Richardson weights for several inverse powers of the cardinal number

How to use this guide: at each line marked "Predict", stop and write down your own answer before reading on.

1. Premises and aim

Correlation energies are given for n+1 basis sets with distinct positive cardinal numbers X_0 < X_1 < … < X_n, where n ≥ 1. The letters T and Q stand for the cardinal numbers 3 and 4; the sets 5 and 6 carry their numbers as names. E(X) denotes the MP2 correlation energy in the basis X, that is, the second-order term without the Hartree–Fock energy.

The premise is that these energies obey

(1)  E(X_j) = E_∞ + A_0 X_j^(−p) + A_1 X_j^(−p−1) + … + A_(n−1) X_j^(−p−n+1),

with an integer p ≥ 1 and with E_∞ and the n amplitudes A_m independent of X. The number E_∞ is the basis-set limit.

The aim is a set of weights w_j, built from p and the cardinal numbers alone, such that

(2)  Σ_j w_j E(X_j) = E_∞

for every value of E_∞ and of the amplitudes. Sums over j run from 0 to n.

Predict: how many conditions does (2) place on the n+1 weights?

Insert (1) into (2) and collect the terms:

Σ_j w_j E(X_j) = E_∞ Σ_j w_j + Σ_m A_m Σ_j w_j X_j^(−p−m),  m = 0, …, n−1.

Since E_∞ and the A_m are arbitrary, their coefficients must match separately on the two sides of (2). This gives

(3)  Σ_j w_j = 1,
(4)  Σ_j w_j X_j^(−p−m) = 0 for m = 0, 1, …, n−1.

These are 1 + n conditions for n+1 unknowns. Conversely, weights that obey (3) and (4) satisfy (2).

2. From inverse powers to polynomials

Predict: which factor, taken out of w_j, turns all the inverse powers in (4) into non-negative powers?

The highest inverse power in (4) is p+n−1. Write therefore

(5)  w_j = X_j^(p+n−1) v_j.

Then w_j X_j^(−p−m) = v_j X_j^(n−1−m). As m runs from 0 to n−1, the exponent n−1−m runs from n−1 down to 0. Condition (4) becomes

(6)  Σ_j v_j X_j^k = 0 for k = 0, 1, …, n−1.

The integer p has dropped out of these equations. By linearity, (6) says that

(7)  Σ_j v_j q(X_j) = 0 for every polynomial q of degree at most n−1.

3. The shape of the weights

Predict: equation (7) may be used with any polynomial of low enough degree. Which one would isolate two of the v_j?

Pick two different indexes i and j, and take the polynomial that vanishes at all the other points:

q(x) = product of (x − X_k) over all k other than i and j.

It has n−1 factors, so (7) applies; for n = 1 the product is empty and q = 1. Only the terms i and j survive:

(8)  v_i q(X_i) + v_j q(X_j) = 0.

Define

(9)  D_j = product of (X_j − X_k) over all k ≠ j.

Because the cardinal numbers are distinct, no D_j is zero. Compared with q(X_i), the product D_i has one more factor, X_i − X_j. Likewise D_j has one more factor than q(X_j), namely X_j − X_i. Hence

q(X_i) = D_i/(X_i − X_j),  q(X_j) = −D_j/(X_i − X_j).

Put these into (8) and multiply by X_i − X_j:

v_i D_i = v_j D_j.

This holds for every pair, so v_j D_j is one constant, called C:

(10)  v_j = C/D_j.

Predict: (10) was deduced from (6). Does every v_j of this form also satisfy (6)?

It does, and Lagrange interpolation proves it. For 0 ≤ k ≤ n−1 the polynomial x^k has degree below n, so interpolation at the n+1 points reproduces it:

x^k = Σ_j (X_j^k/D_j) × [product of (x − X_l) over l ≠ j].

Each product in brackets is a polynomial of degree n with leading coefficient 1. The left side has no term x^n. Comparing the coefficients of x^n gives

(11)  Σ_j X_j^k/D_j = 0 for k = 0, 1, …, n−1,

which is (6) for v_j = 1/D_j. The solutions of (6) are therefore the multiples of 1/D_j, and C is the one number left to find.

4. The normalisation

With (5) and (10), condition (3) reads

(12)  C Σ_j X_j^(p+n−1)/D_j = 1.

Predict: the sum in (12) resembles (11), but with an exponent of at least n. Is it still zero?

To evaluate it, consider the function

G(t) = 1/[(1 − X_0 t)(1 − X_1 t) … (1 − X_n t)]

for |t| < 1/X_n, and expand it in two ways.

First way. Each factor is a geometric series, 1/(1 − X_k t) = 1 + X_k t + X_k² t² + …. Multiplying the n+1 series collects, at order t^r, each monomial of total degree r in X_0, …, X_n once. That sum is the complete symmetric polynomial h_r(X_0, …, X_n), with h_0 = 1. Thus

G(t) = Σ_r h_r t^r,  r = 0, 1, 2, ….

Second way. Use partial fractions, G(t) = Σ_j a_j/(1 − X_j t). Multiplying by all the denominators, the coefficients must satisfy

1 = Σ_j a_j × [product of (1 − X_k t) over k ≠ j].

At t = 1/X_i every term except j = i vanishes, which fixes

a_i = 1/[product of (1 − X_k/X_i) over k ≠ i] = X_i^n/D_i,

because each of the n factors equals (X_i − X_k)/X_i. With these a_i, both sides are polynomials of degree at most n in t that agree at n+1 distinct points, so they agree for all t. Expanding each fraction as a geometric series gives

G(t) = Σ_r t^r Σ_j a_j X_j^r = Σ_r t^r Σ_j X_j^(n+r)/D_j.

Equating the coefficients of t^r in the two expansions yields

(13)  Σ_j X_j^(n+r)/D_j = h_r(X_0, …, X_n),  r = 0, 1, 2, ….

Predict: which r is needed in (12)?

The exponent n+r must equal p+n−1, so r = p−1. Hence C = 1/h_(p−1). The division is allowed, since h_(p−1) is a sum of positive terms.

5. The result

(14)  w_j = X_j^(p+n−1)/[h_(p−1)(X_0, …, X_n) D_j],  D_j = product of (X_j − X_k) over k ≠ j.

These are the unique weights that satisfy (2) under premise (1).

Check with two points. For n = 1 the differences are D_1 = X_1 − X_0 and D_0 = −D_1. The polynomial is h_(p−1) = X_1^(p−1) + X_1^(p−2) X_0 + … + X_0^(p−1). Multiplied by X_1 − X_0, it telescopes to X_1^p − X_0^p. Equation (14) then gives

(15)  E_∞ = [X_1^p E(X_1) − X_0^p E(X_0)]/(X_1^p − X_0^p),

which also follows by eliminating A_0 directly from the two equations (1).

Check with TQ5 and the powers 3 and 4. Here p = 3 and n = 2, so the numerators are X_j^4 and the normalisation is h_2, the sum of all squares and all pair products.

Predict: work out the three weights by hand.

The differences are D_T = (3−4)(3−5) = 2, D_Q = (4−3)(4−5) = −1 and D_5 = (5−3)(5−4) = 2. The quotients X_j^4/D_j are 40.50, −256.0 and 312.5, and h_2(3, 4, 5) = 97. The three quotients add up to 97, as (13) demands. Dividing them by h_2 gives the weights 0.4175, -2.6392 and 3.2216.

6. What the weights do to errors in the energies

Predict: what is the sign of w_j?

In D_j the factors X_j − X_k with k > j are negative, and there are n−j of them. All other quantities in (14) are positive. So w_j has the sign (−1)^(n−j): the largest basis has a positive weight, and the signs alternate from there.

Suppose each energy carries an error ε_j with |ε_j| ≤ δ. The extrapolated energy then carries the error Σ_j w_j ε_j, and the triangle inequality gives

(16)  |Σ_j w_j ε_j| ≤ Λ δ,  Λ = Σ_j |w_j|.

The bound is reached when every ε_j has size δ and the sign of w_j. Since the weights add up to 1 and at least one is negative, Λ exceeds 1. For TQ5 with the powers 3 and 4, Λ = 6.28.

7. What one further power does

Let the energies contain, beyond (1), one more term B X_j^(−p−n). By linearity the extrapolated energy shifts by B Σ_j w_j X_j^(−p−n). With (14) this shift is

(B/h_(p−1)) Σ_j 1/(X_j D_j).

Predict: can interpolation supply this sum too?

Interpolate the constant 1 and evaluate the interpolation formula at x = 0:

1 = Σ_j (1/D_j) × [product of (−X_k) over k ≠ j].

The product in brackets equals (−1)^n (X_0 X_1 … X_n)/X_j. Therefore

Σ_j 1/(X_j D_j) = (−1)^n/(X_0 X_1 … X_n),

and the weighted sum becomes

(17)  Σ_j w_j E(X_j) = E_∞ + (−1)^n B/[h_(p−1) X_0 X_1 … X_n].

This formula will tell how far a two-point extrapolation misses the limit when a second power is present.

8. Numerical illustration: Q56 energies of a model F⁻ ion

The model is an isolated F⁻ anion whose MP2 correlation energies are assumed numbers. In hartree (Eh) they are

E(4) = −0.3000 Eh,
E(5) = −0.3100 Eh,
E(6) = −0.3145 Eh.

The error-free energies are assumed to follow (1) with the powers 3 and 4, so p = 3 and n = 2. Each listed energy is assumed to be within δ = 0.00001 Eh of its error-free value. All results below belong to this model.

Predict: set up the three weights before reading on.

The differences are D_Q = (4−5)(4−6) = 2, D_5 = (5−4)(5−6) = −1 and D_6 = (6−4)(6−5) = 2. The quotients X_j^4/D_j are 128.0, −625.0 and 648.0, with the sum h_2(4, 5, 6) = 151. The weights are

w_Q = 0.8477,
w_5 = -4.1391,
w_6 = 4.2914.

The extrapolated energy is

E_∞ = w_Q E(4) + w_5 E(5) + w_6 E(6) = -0.320834 Eh.

Predict: how can this value be checked without using the weights again?

Premise (1) says that g(X) = X³[E(X) − E_∞] equals A_0 + A_1/X. The two larger bases give g(5) = 1.3543 Eh and g(6) = 1.3682 Eh. From their difference,

A_1 = [g(5) − g(6)]/(1/5 − 1/6) = −0.418 Eh,
A_0 = g(6) − A_1/6 = 1.438 Eh.

These amplitudes were found without E(4) as a separate equation. Putting them back into (1) at X = 4 gives -0.300000 Eh, which reproduces the assumed E(4) and confirms the arithmetic.

Predict: will the two-point formula (15) with p = 3, applied to the sets 5 and 6, lie above or below this E_∞?

Equation (17) answers, with n = 1 and B = A_1. The two-point result differs from E_∞ by −A_1/[h_2(5, 6) × 5 × 6]. Since A_1 is negative, the two-point energy lies above E_∞, by 1.53 × 10⁻⁴ Eh. Direct evaluation of (15) gives -0.320681 Eh, in agreement.

The energy measured from the two-point form through E(5) and E(6) is plotted against X^(−3), with the three assumed energies held fixed. The three-point curve meets the two-point form at the sets 6 and 5 but bends below it on either side. At X^(−3) = 0, the basis-set limit, it lies 0.153 mEh lower, which is the shift just found.

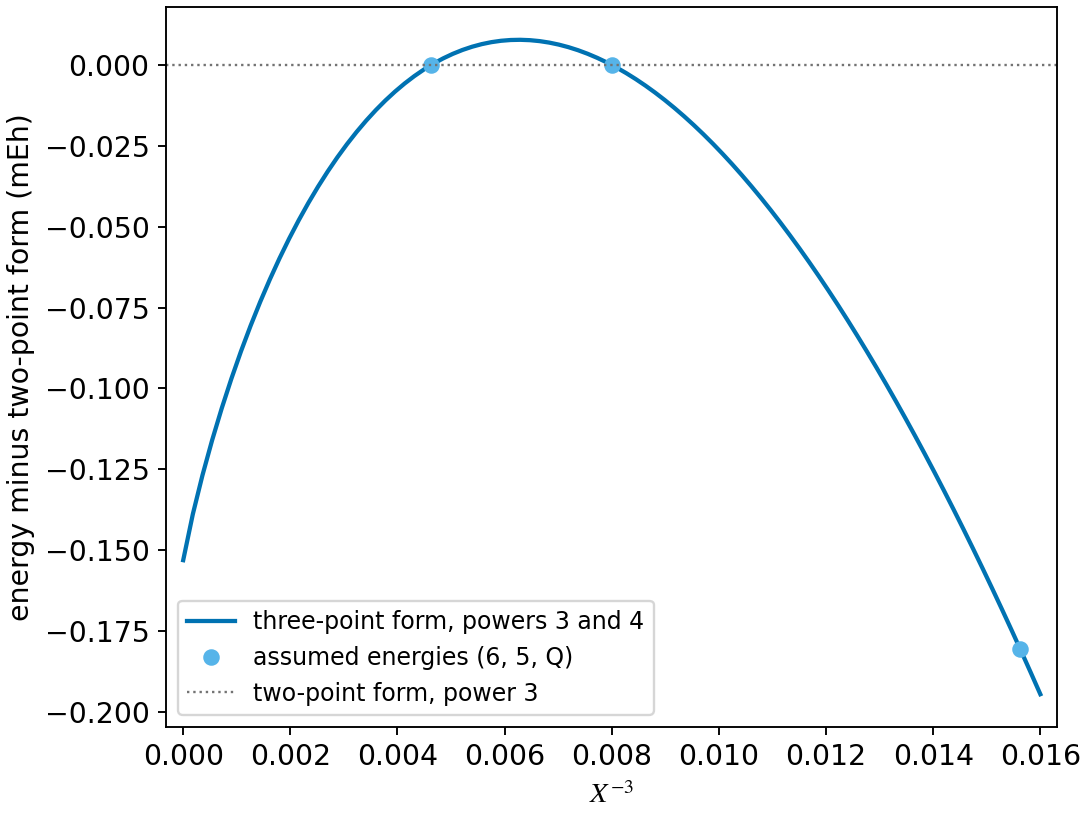

Now consider the errors in the energies. For the three-point weights Λ = 9.28, so (16) bounds the error of E_∞ by 9.28 × 10⁻⁵ Eh. For the two-point weights Λ = 3.75, and the bound on the propagated error is 3.75 × 10⁻⁵ Eh. Cancelling the second power thus removes a shift and raises the sensitivity to errors in the energies.

Predict: could errors of size δ alone have produced the shift between the two extrapolations?

The shift is itself a weighted sum of the three energies. Its weights are the two-point weights, with zero for Q, minus the three-point weights. The sum of their absolute values is 5.53, so errors can change the shift by at most 5.53 × 10⁻⁵ Eh. The shift found is larger than this bound. Within the model, the error-free energies therefore have a non-zero, negative A_1, and the three-point result is

E_∞ = -0.32083 Eh, with an error of at most 9.28 × 10⁻⁵ Eh.